# How to read a plot of energies with the tangent removed

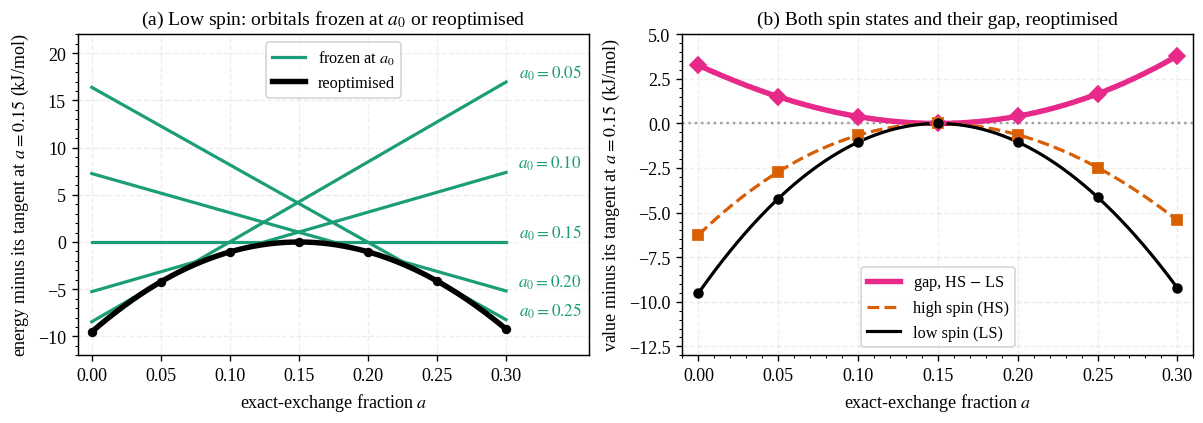

The figure follows a model iron(II) complex, $[\mathrm{Fe(H_2)_6}]^{2+}$, in density functional theory. The horizontal axis is $a$, the fraction of exact exchange in the functional. Each spin state keeps its own assigned geometry, and the basis set is small and not converged, so the numbers belong to this model only.

**1. The zero line: what was subtracted**

The low-spin energy falls by about 1400 kJ/mol when $a$ rises by 0.15. On that scale, a bend of a few kJ/mol would vanish. Panel (a) therefore subtracts one straight line from everything in it: the tangent to the black curve at $a=0.15$. In panel (b), each curve has its own tangent subtracted. Zero now means "on the tangent"; the steep fall is gone, but any bending remains.

**2. The teal lines: orbitals held fixed**

In panel (a), choose a teal line and find where it touches the black curve. That value of $a$ is its label, $a_0$, where its orbitals were optimised. With these orbitals frozen, $a$ only multiplies a fixed number in the energy, so the line must be straight.

**3. The space between teal and black: relaxation**

Both have had the same tangent subtracted, so their vertical distance is a real energy difference. At $a=0.30$, the line for $a_0=0.05$ stands near $+17$ and the black curve near $-9$ kJ/mol. Reoptimising the orbitals therefore lowers the energy by about 26 kJ/mol.

**4. The shape of the black curve: the variational principle**

Frozen orbitals are a trial guess at every other $a$, and the optimised energy cannot lie above a guess. Black must stay below every teal line while touching each one, so it has to bend downward.

**5. Panel (b): how strongly each state bends**

The black curve returns on a stretched scale, joined by high spin in orange. Near the centre, each is roughly a parabola, $\tfrac12 c\,(a-0.15)^2$, with curvature $c$. The two ends of the black curve average about $-9.4$ kJ/mol, so

$$c\approx\frac{2\times(-9.4)}{0.15^2}\approx-840\ \text{kJ/mol}.$$

Do the same for orange. Its curvature is also negative, but smaller in size: changing $a$ relaxes the high-spin orbitals less.

**6. The magenta curve: a difference follows no such rule**

The gap is high spin minus low spin, so magenta is orange minus black. It curves upward, although both energies curve downward. The variational principle limits each energy, but not their difference. The gap bends upward here because low spin relaxes more; if high spin relaxed more, it would bend downward.

**7. Putting it to use**

The tangent to the gap has a slope of $-653.5$ kJ/mol per unit $a$. From $a=0.15$ to $0.30$ it predicts a change of $-98$ kJ/mol. The last magenta diamond shows how far this prediction misses. Divide its height by 98: the orbitals from one value of $a$ forecast the change to within about 4%.